\section*{The weakest-link size effect in Weibull strength}

\textbf{Student:} Two wafers of the same silicon with the same surface finish carry the same kind of flaws. Why should the diameter enter their strength?

\textbf{Lecturer:} Because the strength is a minimum taken over the flaws, and a larger area offers more candidates for that minimum. To turn this into a formula we need four premises. First, one face of area $A$ carries a uniform equibiaxial tension $\sigma$, counted positive and raised from zero. Fracture starts from flaws on that face; flaws at the edge or in the interior are not part of the model.

Second, each flaw has a fixed critical stress, independent of the loading rate and of the other flaws, and the wafer breaks as soon as one flaw reaches its critical stress. This is the weakest-link premise. The stress at that moment is the strength $\Sigma$, a random variable.

Third, the flaws are treated as distinct points, the flaw populations of non-overlapping patches are statistically independent, and patches of equal area have the same statistics. ``The same finish'' means that these statistics are the same on both wafers. The fourth premise will specify how the critical stresses are distributed.

\textbf{Student:} You have not said how many flaws there are. How can you calculate anything yet?

\textbf{Lecturer:} Let $S(\sigma,A)$ be the probability that an area $A$ survives the stress $\sigma$, that is, the probability that $\Sigma>\sigma$. Join two non-overlapping patches of areas $A$ and $B$. By the second premise the whole survives if and only if both patches survive, and by the third their probabilities multiply:
\begin{equation}
S(\sigma,A+B)=S(\sigma,A)\,S(\sigma,B).
\label{eq:product}
\end{equation}
Fix a stress at which survival has nonzero probability, and put $H(A)=-\ln S(\sigma,A)$. Equation~\eqref{eq:product} says that $H$ is additive in the area. Cutting $A$ into $k$ equal parts gives $H(A/k)=H(A)/k$, and joining $j$ such parts gives $H(jA/k)=(j/k)H(A)$. Since $H$ is additive and non-negative, it cannot decrease with area. Any real multiple of $A$ can be squeezed between rational multiples, so the proportionality holds for real multiples too. Calling the coefficient $n(\sigma)$, we have
\begin{equation}
S(\sigma,A)=\exp[-A\,n(\sigma)].
\label{eq:survival}
\end{equation}

\textbf{Student:} So far $n$ is just a coefficient. What does it have to do with flaws?

\textbf{Lecturer:} Divide the face into $N$ equal cells, and call a flaw critical if its critical stress is at most $\sigma$. By Eq.~\eqref{eq:survival}, each cell contains at least one critical flaw with probability $1-\exp(-An/N)$. As the cells shrink, the expected number of such cells tends to
\begin{equation}
\lim_{N\to\infty}N\left[1-\exp\left(-\frac{A\,n(\sigma)}{N}\right)\right]=A\,n(\sigma).
\label{eq:count}
\end{equation}
In this limit distinct flaws fall into different cells, so counting cells is counting flaws. Hence $n(\sigma)$ is the mean number of critical flaws per unit area.

\textbf{Student:} Then independence has already given us the Weibull distribution?

\textbf{Lecturer:} It has fixed the dependence on area and left the function $n(\sigma)$ open. The fourth premise is that this function is a power law with no threshold stress:
\begin{equation}
n(\sigma)=\frac{1}{A_0}\left(\frac{\sigma}{s_0}\right)^{m},\qquad \sigma\ge 0,\quad m>0.
\label{eq:power}
\end{equation}
Inserting it in Eq.~\eqref{eq:survival} gives the two-parameter Weibull distribution for the failure probability $F=1-S$:
\begin{equation}
F(\sigma,A)=1-\exp\left[-\frac{A}{A_0}\left(\frac{\sigma}{s_0}\right)^{m}\right].
\label{eq:weibull}
\end{equation}
The exponent $m$ is the Weibull modulus, $A_0$ is a reference area, and $s_0$ is the stress that an area $A_0$ survives with probability $1/e$. These last two enter through the combination $A_0s_0^m$, so the choice of $A_0$ is a convention, and a value of $s_0$ must be quoted together with it.

\textbf{Student:} That power law looks chosen to make the integrals easy. What does it claim about the surface?

\textbf{Lecturer:} For an interpretation, model the flaws as cracks of depth $a$ with a common geometry factor $Y$, in a linear elastic solid of fracture toughness $K_c$. A crack runs when its stress intensity factor $Y\sigma\sqrt{a}$ reaches $K_c$. The critical cracks are therefore those with depth at least $a_c=[K_c/(Y\sigma)]^2$. Suppose that the mean number per unit area with depth at least $a$ is $\rho_*(a_*/a)^q$, with positive constants $\rho_*$, $a_*$ and $q$. Setting $a=a_c$ gives
\begin{equation}
n(\sigma)=\rho_*\left(\frac{Y^2a_*}{K_c^2}\right)^{q}\sigma^{2q}.
\label{eq:cracks}
\end{equation}
This is Eq.~\eqref{eq:power} with $m=2q$. In the crack model, the fourth premise says that the number of cracks falls as a power of their depth, and a larger $m$ means a steeper fall.

\textbf{Student:} Granted. But $s_0$ is defined by a survival probability, and I asked about the strength. How do I get the mean?

\textbf{Lecturer:} First absorb the area into a characteristic strength $\theta$:
\begin{equation}
\theta=s_0\left(\frac{A_0}{A}\right)^{1/m},\qquad
S=\exp\left[-\left(\frac{\sigma}{\theta}\right)^{m}\right].
\label{eq:scale}
\end{equation}
The probability density of the strength is the derivative of the failure probability,
\begin{equation}
p(\sigma)=-\frac{\partial S}{\partial\sigma}
=\frac{m}{\theta}\left(\frac{\sigma}{\theta}\right)^{m-1}
\exp\left[-\left(\frac{\sigma}{\theta}\right)^{m}\right].
\label{eq:density}
\end{equation}
Now substitute $t=(\sigma/\theta)^m$, which runs from zero to infinity as $\sigma$ does. Then $p\,d\sigma=e^{-t}\,dt$ and $\sigma=\theta t^{1/m}$, so the moment of order $k$ is
\begin{equation}
\langle\Sigma^k\rangle=\int_0^\infty\sigma^k p(\sigma)\,d\sigma
=\theta^k\int_0^\infty t^{k/m}e^{-t}\,dt
=\theta^k\,\Gamma\!\left(1+\frac{k}{m}\right).
\label{eq:moments}
\end{equation}
The last step is Euler's integral, $\Gamma(z)=\int_0^\infty t^{z-1}e^{-t}\,dt$ for $z>0$. Taking $k=1$ gives the mean strength $s=\langle\Sigma\rangle$:
\begin{equation}
\boxed{s(A)=s_0\left(\frac{A_0}{A}\right)^{1/m}\Gamma\!\left(1+\frac{1}{m}\right).}
\label{eq:mean}
\end{equation}
Two areas $A_1$ and $A_2$ with the same finish share $m$, $s_0$ and $A_0$. In the ratio of their mean strengths, $s_1=s(A_1)$ and $s_2=s(A_2)$, everything but the areas and the modulus cancels:
\begin{equation}
\boxed{\frac{s_1}{s_2}=\left(\frac{A_2}{A_1}\right)^{1/m}.}
\label{eq:ratio}
\end{equation}
Under the four premises, the larger area has the lower mean strength.

\textbf{Student:} So much cancels that I doubt you needed the fourth premise. Would independence not give the same ratio?

\textbf{Lecturer:} Here is a counterexample. Keep the first three premises, but let $n$ vanish below a threshold $\sigma_u>0$, and replace $\sigma$ by $\sigma-\sigma_u$ in Eq.~\eqref{eq:power} above it. The whole strength distribution shifts upward by $\sigma_u$, so the means become $\sigma_u+s_1$ and $\sigma_u+s_2$, with $s_1$ and $s_2$ still given by Eq.~\eqref{eq:mean}. The old and new ratios differ by
\begin{equation}
\frac{s_1}{s_2}-\frac{\sigma_u+s_1}{\sigma_u+s_2}
=\frac{\sigma_u\,(s_1-s_2)}{s_2\,(\sigma_u+s_2)},
\label{eq:threshold}
\end{equation}
which is positive for $A_2>A_1$. The flaws are still independent, yet the size effect is weaker. From here on we return to zero threshold.

\textbf{Student:} A mean does not tell me what stress I can apply. Does the stress for a small failure probability scale in the same way?

\textbf{Lecturer:} Set $F=P$ in Eq.~\eqref{eq:weibull}, with $0<P<1$, and solve for the stress:
\begin{equation}
\sigma_P=\theta\,[-\ln(1-P)]^{1/m}.
\label{eq:quantile}
\end{equation}
The area enters through $\theta$, so at any fixed $P$ this stress obeys the same ratio law as the mean. The standard deviation is proportional to $\theta$ as well. Dividing it by the mean, and using Eq.~\eqref{eq:moments} with $k=1$ and $k=2$, gives the relative scatter
\begin{equation}
v=\frac{\sqrt{\langle\Sigma^2\rangle-s^2}}{s}
=\sqrt{\frac{\Gamma(1+2/m)}{\Gamma(1+1/m)^2}-1},
\label{eq:scatter}
\end{equation}
which is independent of area. The single parameter $m$ thus sets both the relative scatter and the size effect.

You can also compare the two areas at equal stress. Eliminating $n(\sigma)$ between their survival probabilities in Eq.~\eqref{eq:survival} relates their failure probabilities:
\begin{equation}
F_2=1-(1-F_1)^{A_2/A_1}.
\label{eq:risk}
\end{equation}
This relation does not use the power law. Expanding it to first order shows that $F_2/F_1$ tends to $A_2/A_1$ as $F_1$ tends to zero.

\textbf{Student:} But the two distributions overlap. A particular large wafer could be stronger than a particular small one.

\textbf{Lecturer:} It could, and we can calculate the odds. Take one of each, independently. The probability that wafer 2 is the weaker is the probability that it breaks in an interval $d\sigma$ while wafer 1 survives, integrated over stress. By Eq.~\eqref{eq:survival} the first factor is $A_2e^{-A_2n}\,dn$ and the second is $e^{-A_1n}$. Since $n$ rises continuously from zero to infinity,
\begin{equation}
\Pr(\Sigma_2<\Sigma_1)=\int_0^\infty A_2\,e^{-(A_1+A_2)n}\,dn=\frac{A_2}{A_1+A_2}.
\label{eq:pair}
\end{equation}

\textbf{Student:} Then put numbers on it. What is lost in going from a 200~mm to a 300~mm silicon wafer?

\textbf{Lecturer:} Take two model wafers, each with one whole circular face in uniform equibiaxial tension. For their common finish assume $m=10$ and $s_0=1$~GPa at a reference area $A_0=1$~cm$^2$. The strengths that follow belong to this model and are not measured properties of silicon.

With $A=\pi D^2/4$ for diameter $D$, the areas are $A_1=314$~cm$^2$ and $A_2=707$~cm$^2$, in the ratio $A_2/A_1=2.25$. Equation~\eqref{eq:scale} gives characteristic strengths of 563~MPa and 519~MPa. Multiplying by $\Gamma(1+1/m)=0.9514$ gives the means $s_1=535$~MPa and $s_2=494$~MPa, whose ratio is
\begin{equation}
\frac{s_1}{s_2}=\left(\frac{D_2}{D_1}\right)^{2/m}=1.084.
\label{eq:example}
\end{equation}
The larger wafer is weaker on average by 7.8\%, a figure independent of the assumed $s_0$.

\textbf{Student:} Equation~\eqref{eq:scatter} gives a scatter of 12.0\% of the mean, which is larger than that loss. Does the shift change the breakage much?

\textbf{Lecturer:} By Eq.~\eqref{eq:pair}, the larger wafer is the weaker one in 69.2\% of random pairs. By Eq.~\eqref{eq:quantile}, the smaller wafer fails with probability 1\% at 355~MPa. At that same stress, Eq.~\eqref{eq:risk} gives the larger wafer a failure probability of 2.24\%, more than twice as high. To bring it back to 1\%, the stress on the 300~mm wafer must be lowered to 328~MPa.

How much more likely is the larger wafer to break at other stresses? The plot shows Eq.~\eqref{eq:weibull} for both wafers on a logarithmic probability axis, with $m=10$, $s_0=1$~GPa and $A_0=1$~cm$^2$, and marks the two stresses at which the failure probability is 1\%. At low stress the curves run nearly parallel, separated by a factor close to the area ratio $A_2/A_1=2.25$, and they merge only as failure becomes almost certain for both.

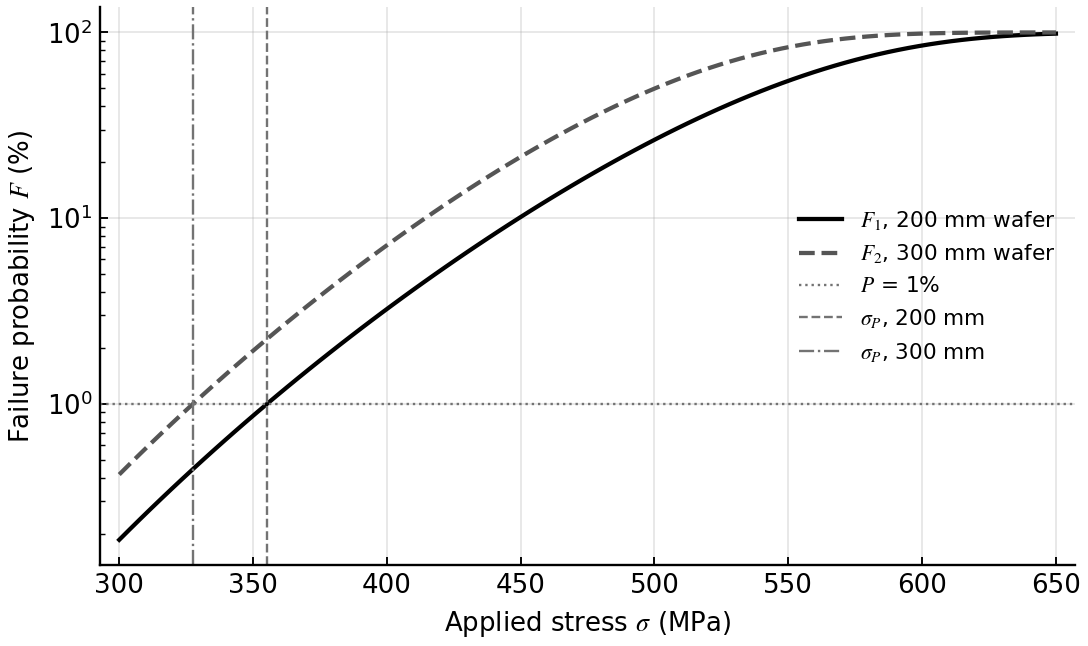

